Dear colleague,

One retention test on your gain-cell array, run at a multiple of the refresh interval at which the array is to work, lets some of the later failures slip through. How does that missed fraction respond when we change one thing: the length of the test, the jitter of the retention time, the steepness of the weak tail, the correlation between trials, the temperature, or the number of tests? For each change I first argue the sign and estimate the size, and then calculate. All numbers belong to the following model.

## The model and the baseline

A trial consists of writing a cell, leaving it unrefreshed for some interval, and reading it. The cell fails if its retention time in that trial is shorter than the interval. I use three premises.

1. Each cell has a fixed median retention time $t$. Its retention time in a trial is $t\,e^{sZ}$, where $s>0$ is the jitter and $Z$ is a standard normal variable, drawn independently for each trial.
2. The number of cells with median between $t$ and $t+dt$ is $C\,t^{a-1}dt$, with constants $C$ and $a>0$, for all $t>0$.
3. A service trial lasts the target interval $t_0$. The reach test is a single trial of length $rt_0$, with $r\ge1$, and it flags each cell that fails it.

The missed fraction $M$ is the expected number of unflagged cells that fail in a service trial, divided by the expected number $N$ of all cells that fail in it. Each cell thus counts with its probability of failing in service.

Write $\varphi$ and $\Phi$ for the standard normal density and distribution function, and put $x=\ln(t/t_0)$ and $L=\ln r$. There are $Ct_0^a e^{ax}dx$ cells in $dx$. Such a cell fails in service with probability $\Phi(-x/s)$ and passes the test with probability $p(x)=\Phi[(x-L)/s]$. By independence,

$$M=\frac{\int_{-\infty}^{\infty}e^{ax}\,\Phi(-x/s)\,p(x)\,dx}{\int_{-\infty}^{\infty}e^{ax}\,\Phi(-x/s)\,dx}.\tag{1}$$

To evaluate this, call the service draw $Z_1$ and the test draw $Z_2$. When $Z_1=z$, the logarithm of the service retention time in units of $t_0$ is $y=x+sz$, and failure means $y<0$. Changing from $x$ to $y$ at fixed $z$ and completing the square turns the joint weight into

$$e^{ax}\varphi(z)=e^{a^2s^2/2}\;e^{ay}\;\varphi(z+as).\tag{2}$$

Integration over all $z$ and over $y<0$ gives

$$N=\frac{Ct_0^a}{a}\,e^{a^2s^2/2}.\tag{3}$$

Because (2) factorises, it also describes the failures themselves. Their depth $D=-y$ below the target is exponentially distributed with mean $1/a$. Their service draw $Z_1$ is independent of $D$ and is normal with unit variance and mean $-as$. This shift is a selection effect: cells are more numerous at larger $x$, so the failures contain an excess of good cells that had a bad trial.

A failure is missed if $x+sZ_2>L$. With $x=-D-sZ_1$ this reads

$$D<G,\qquad G=s(Z_2-Z_1)-L.$$

Among the failures, $G$ is normal and independent of $D$, with mean $\mu=as^2-L$ and variance $\sigma^2=2s^2$. For a positive value $g$ of $G$ the probability of $D<g$ is $1-e^{-ag}$, so

$$M=\int_0^\infty\left(1-e^{-ag}\right)\varphi\!\left(\frac{g-\mu}{\sigma}\right)\frac{dg}{\sigma}.$$

Completing the square in the second term gives, for any $\mu$ and any $\sigma>0$,

$$M=\Phi(u)-Q,\qquad u=\frac{\mu}{\sigma},\qquad Q=e^{-a\mu+a^2\sigma^2/2}\,\Phi(u-a\sigma).\tag{4}$$

With our $\mu$ and $\sigma$ the exponent in $Q$ equals $aL$, and the result is

$$M=\Phi\!\left(\frac{as^2-\ln r}{s\sqrt2}\right)-r^a\,\Phi\!\left(-\frac{as^2+\ln r}{s\sqrt2}\right).\tag{5}$$

For the array I take the assumed values $a$ = 1.5 and $s$ = 0.3, and a test with $r$ = 2. Then $u$ = −1.32, $\Phi(u)$ = 0.0942, $Q$ = 0.0720 and $\varphi(u)$ = 0.168. The baseline missed fraction is **2.21 %**.

We can bound the part played by extending the power law to long medians. A failure has $x>X$ if $D<-sZ_1-X$, so the share $\varepsilon$ of such failures is (4) with $\mu=as^2-X$ and $\sigma=s$. For medians above 5 times $t_0$, the baseline has $\varepsilon$ = 3.50 × 10⁻⁸. Removing these cells takes the share $\varepsilon$ from the failures and no more than that from the misses, so it changes $M$ by at most $\varepsilon/(1-\varepsilon)$.

## Two tools for the predictions

For signs, write $D=E/a$ and $G=as^2-L+\sqrt2\,sW$. Here $E$ is exponential with unit mean and $W$ is standard normal; they are independent, and their distributions contain no parameter. The condition for a miss becomes

$$\frac{E}{as}<as-\frac{L}{s}+\sqrt2\,W.\tag{6}$$

The left side is the depth of the failure, $as$ is the selection shift, and $L/s$ is the margin of the test, all in units of the jitter. A change that makes (6) easier to satisfy for each pair $E,W$ raises $M$.

For sizes, differentiate (4) and use the identity $e^{-a\mu+a^2\sigma^2/2}\varphi(u-a\sigma)=\varphi(u)$:

$$\frac{\partial M}{\partial\mu}=aQ,\qquad \frac{\partial M}{\partial\sigma}=a\varphi(u)-a^2\sigma Q.\tag{7}$$

I define the elasticity of $M$ with respect to a parameter $q$ as $\eta_q=\partial\ln M/\partial\ln q$. If $q$ is multiplied by $f$, my estimate is that $M$ is multiplied by $f^{\eta_q}$, with $\eta_q$ held at its baseline value. In the first four changes I use $f$ = 1.1.

## What if the test is made longer?

*Reasoning.* Raising $r$ raises the margin in (6) and leaves the other terms alone. Some misses become catches and no catch becomes a miss, so $M$ falls. Since $\partial\mu/\partial L=-1$, equation (7) gives

$$\eta_r=-\frac{aQ}{M}.\tag{8}$$

At the baseline this is −4.89, and I expect $M$ to be multiplied by 0.628.

*Calculation.* Equation (5) at $r$ = 2.2 gives 1.36 %, a factor of 0.615.

The price follows from (3) with $rt_0$ in place of $t_0$: the test flags $r^aN$ cells. That is 2.83 flagged cells per service failure at the baseline and 3.26 after the change. In the opposite direction, at $r=1$, equation (5) reduces to

$$M\big|_{r=1}=\operatorname{erf}(as/2),\tag{9}$$

so a test at the target interval itself misses 25.0 % of the failures.

## What if the jitter is larger?

*Reasoning.* Raising $s$ acts three times in (6). It reduces the depth, increases the selection shift and shrinks the margin. All three favour a miss, so $M$ rises. For the size, combine (7) with $\partial\mu/\partial s=2as$ and $\partial\sigma/\partial s=\sqrt2$. The terms in $Q$ cancel, leaving

$$\frac{\partial M}{\partial s}=\sqrt2\,a\,\varphi(u),\qquad \eta_s=\frac{\sqrt2\,as\,\varphi(u)}{M}.\tag{10}$$

The baseline value is $\eta_s$ = 4.83, which predicts a factor of 1.58.

*Calculation.* Equation (5) at $s$ = 0.33 gives 3.41 %, a factor of 1.54. By (3) the number of failures also grows, by a factor of 1.02, so the number $NM$ of missed failures is multiplied by 1.58.

You can restore the old fraction by lengthening the test. The two elasticities suggest multiplying $r$ by $f^{-\eta_s/\eta_r}$, which gives $r$ = 2.20. Solving (5) for the baseline $M$ at the larger jitter gives $r$ = 2.21. The number of flagged cells is then 1.19 times its baseline value.

## What if the tail is steeper?

*Reasoning.* A larger $a$ crowds the failures closer to the target and strengthens the selection shift, so $M$ rises. Condition (6) depends on the parameters through the two combinations $as$ and $L/s$. Multiplying $a$ by $f$ changes $as$ just as multiplying $s$ by $f$ does, but it leaves the margin $L/s$ intact. For $r>1$ the effect must therefore be smaller than that of the jitter.

The same observation gives the size. Multiplying $s$ and $L$ by a common factor and dividing $a$ by it leaves both combinations, and hence $M$, unchanged. Differentiating with respect to that factor yields

$$\eta_a=\eta_s+L\,\eta_r.\tag{11}$$

This is 1.44 at the baseline and predicts a factor of 1.15.

*Calculation.* Equation (5) at $a$ = 1.65 gives 2.54 %, a factor of 1.15. The constant $C$ cancels in (1), so this answer holds whether or not the total number of weak cells changes along with the slope.

## What if the jitter grows on one side?

Let the service trial have jitter $s_1$ and the test have jitter $s_2$, with the same median for each cell in both. Equation (2) holds with $s_1$, and $G=s_2Z_2-s_1Z_1-L$. Equation (4) therefore applies with

$$\mu=as_1^2-L,\qquad \sigma^2=s_1^2+s_2^2.\tag{12}$$

*Reasoning.* Either jitter widens $G$. When the mean of $G$ is negative, as it is at the baseline, widening raises $M$. To prove this, use the Gaussian tail bound $\Phi(-w)<\varphi(w)/w$ for $w>0$, with $w=a\sigma-u$. It gives $Q<\varphi(u)/(a\sigma-u)$, so for $u\le0$ we have $a\sigma Q<\varphi(u)$, and $\partial M/\partial\sigma$ in (7) is positive.

The service jitter also raises $\mu$, because the failures are selected on the service draw. It must therefore have the larger effect. At $s_1=s_2=s$, equations (7) and (12) give

$$\eta_{s_1}=\frac{\eta_s}{2}+\frac{a^2s^2Q}{M},\qquad \eta_{s_2}=\frac{\eta_s}{2}-\frac{a^2s^2Q}{M}.\tag{13}$$

These are 3.08 and 1.76, and their sum is $\eta_s$. The predicted factors are 1.34 for extra jitter in service and 1.18 for extra jitter in the test.

*Calculation.* With $s_1$ multiplied by $f$, equations (4) and (12) give 2.98 %, a factor of 1.35. With $s_2$ multiplied by $f$ instead, they give 2.62 %, a factor of 1.19.

## What if the two trials are correlated?

Return to equal jitters, and suppose that part of a cell's fluctuation persists from the test to the service trial. I model this by $Z_2=\rho Z_1+\sqrt{1-\rho^2}\,Z'$, with $Z'$ an independent standard normal variable and $0\le\rho<1$.

*Reasoning.* A cell that has a bad service trial now tends to have had a bad test, which flags it, so I expect $M$ to fall. Among the failures, $Z_2-Z_1$ has mean $(1-\rho)as$ and variance $(1-\rho)^2+1-\rho^2=2(1-\rho)$. Hence $\mu=as^2(1-\rho)-L$ and $\sigma^2=2s^2(1-\rho)$, which is the independent case with the replacement

$$s\;\to\;s\sqrt{1-\rho}.\tag{14}$$

Equation (10) then confirms the sign. For an assumed $\rho$ = 0.2, the estimated factor is $(1-\rho)^{\eta_s/2}$ = 0.583.

*Calculation.* Equation (5) with the reduced jitter 0.268 gives 1.24 %, a factor of 0.560. If you check the test against a trial that is positively correlated with it in this way, the expected missed fraction is lower than the one for independent service trials.

## What if the array is warmer?

Suppose that each median is proportional to $e^{U/k_BT}$, where $T$ is the temperature and $k_B$ is Boltzmann's constant. I take an assumed activation energy $U$ = 0.5 eV, common to all cells, and a jitter independent of temperature. Warming from $T$ = 350 K by $\Delta T$ = 5 K multiplies each median by

$$b=\exp\!\left[\frac{U}{k_B}\left(\frac{1}{T+\Delta T}-\frac1T\right)\right],\tag{15}$$

which is 0.792. There are three cases.

*Reasoning.* If test and service are both warmer, the density of medians becomes $Cb^{-a}t^{a-1}$. This is the same power law with a new constant, so $M$ does not change, while $N$ is multiplied by $b^{-a}$.

If the test is warmer and service is not, shortening the medians during the test is equivalent to lengthening the test. Then $r$ becomes $r/b$, and $M$ falls by the estimated factor $b^{-\eta_r}$ = 0.320.

If service is warmer and the test is not, refer the medians to the service temperature. During the test they are longer by $1/b$, so $r$ becomes $rb$, and $M$ rises by the estimated factor $b^{\eta_r}$ = 3.13.

*Calculation.* In the first case $M$ stays at 2.21 %, and the number of missed failures is multiplied by 1.42. In the second, (5) with an effective $r$ of 2.53 gives 0.626 %, a factor of 0.283, at unchanged $N$. In the third, the effective $r$ is 1.58 and (5) gives 6.16 %, a factor of 2.79. Here $N$ grows as well, so the number of missed failures is multiplied by 3.96.

## What if you test twice?

Run two independent tests at the baseline $r$, and flag a cell if it fails either. Let angle brackets denote the average over $x$ with the weight $e^{ax}\Phi(-x/s)$. Equation (1) says $M=\langle p\rangle$, and the missed fraction after two tests is

$$M_2=\langle p^2\rangle.\tag{16}$$

*Reasoning.* Since $0<p<1$, we have $M_2<M$. Since $p$ varies from cell to cell, its variance is positive and $M_2>M^2$. The second test is less effective than the first because it faces the cells that were good at passing the first.

We can say more about the size. The ratio $M_2/M$ is the mean of $p$ with the weight $e^{ax}\Phi(-x/s)p(x)$. Pair the points $x=L/2\pm d$, with $d>0$. The product $\Phi(-x/s)p(x)$ is the same at both, and $e^{ax}$ favours the upper point, where $p$ is larger. The weighted mean of $p$ over the pair therefore exceeds the plain mean.

The plain mean in turn grows with $d$ when $L>0$, because its derivative is proportional to $\varphi[(d-L/2)/s]-\varphi[(d+L/2)/s]$, which is positive. Each pair thus has a mean above $p(L/2)$, and

$$\frac{M_2}{M}>\Phi\!\left(-\frac{L}{2s}\right).\tag{17}$$

I predict that the second test leaves more than 12.4 % of the remaining misses, although the first left 2.21 % of the failures.

*Calculation.* Numerical integration of (16) gives $M_2$ = 0.546 %, a factor of 0.247. This is 11.2 times the value $M^2$ that squaring the single-test fraction would give.

Whether repeating beats lengthening depends on what you hold fixed. A single test of length $2rt_0$ takes the same total waiting time as the two tests. By (5) it misses 0.0248 %, less than they do, but it multiplies the number of flagged cells by $2^a$ = 2.83.

The cells added by a second test are those that fail it and passed an equally long first test. Their number relative to the cells flagged by one test is given by (9), so repeating multiplies the flagged count by $1+\operatorname{erf}(as/2)$ = 1.25. A single test flags that many cells at $r$ = 2.32, where it misses 1.02 %, more than the two tests do. At our baseline, the longer test wins at equal waiting time and the repeated test wins at equal flagged count.

## The answers side by side

Each row is one change from the baseline, and the factors multiply $M$.

| Change | Effect on $M$ | Estimated factor | Calculated factor | $M$ in % |
|---|---|---|---|---|
| $r$ multiplied by 1.1 | falls | 0.628 | 0.615 | 1.36 |
| $s$ multiplied by 1.1 | rises | 1.58 | 1.54 | 3.41 |
| $a$ multiplied by 1.1 | rises | 1.15 | 1.15 | 2.54 |
| Service jitter multiplied by 1.1 | rises | 1.34 | 1.35 | 2.98 |
| Test jitter multiplied by 1.1 | rises | 1.18 | 1.19 | 2.62 |
| Correlation $\rho$ = 0.2 | falls | 0.583 | 0.560 | 1.24 |
| Test and service 5 K warmer | none | 1 | 1 | 2.21 |
| Test 5 K warmer | falls | 0.320 | 0.283 | 0.626 |
| Service 5 K warmer | rises | 3.13 | 2.79 | 6.16 |
| Second test | falls | above 0.124 | 0.247 | 0.546 |

In the first five rows the estimates lie within 5 % of the calculated factors. Of the two array parameters that you need in (5), the jitter has more than three times the elasticity of the tail exponent at this baseline. A small relative error in your value of $s$ therefore shifts the predicted missed fraction more than three times as far as the same relative error in $a$.

A larger jitter and a steeper tail, with $s$ or $a$ multiplied by $f$ = 1.1, raise $M$ equally at $r=1$, where (9) depends only on $as$, but the jitter has the larger effect in any longer test. The plot shows this by following $M$ against $r$, with $a$ = 1.5 and $s$ = 0.3 wherever they are not the changed parameter. The curves for correlated trials ($\rho$ = 0.2) and for two tests lie below the baseline throughout, and the vertical line marks $r$ = 2, where the five curves take the values in the table.

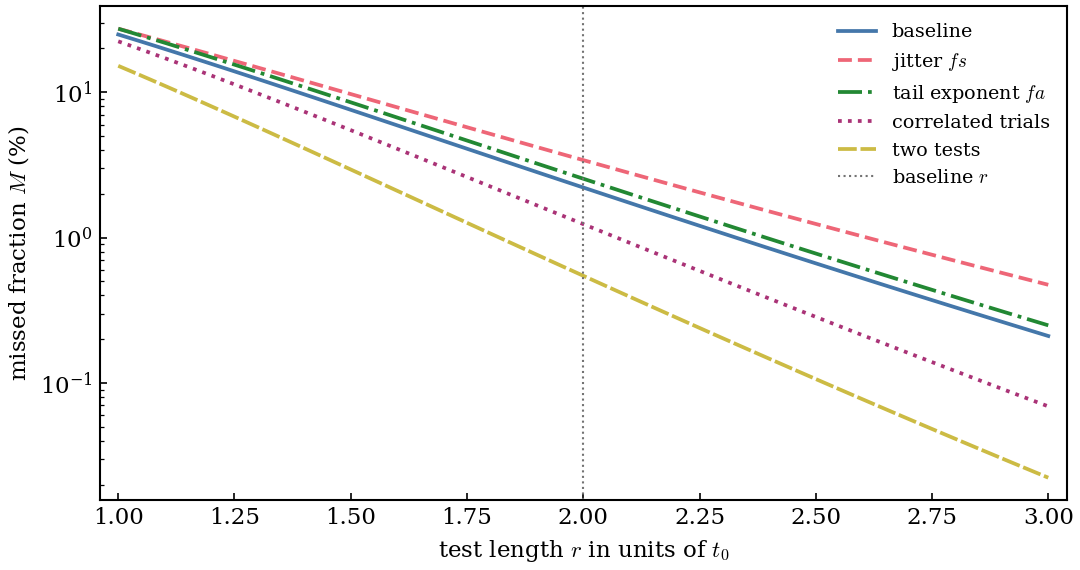

With best regards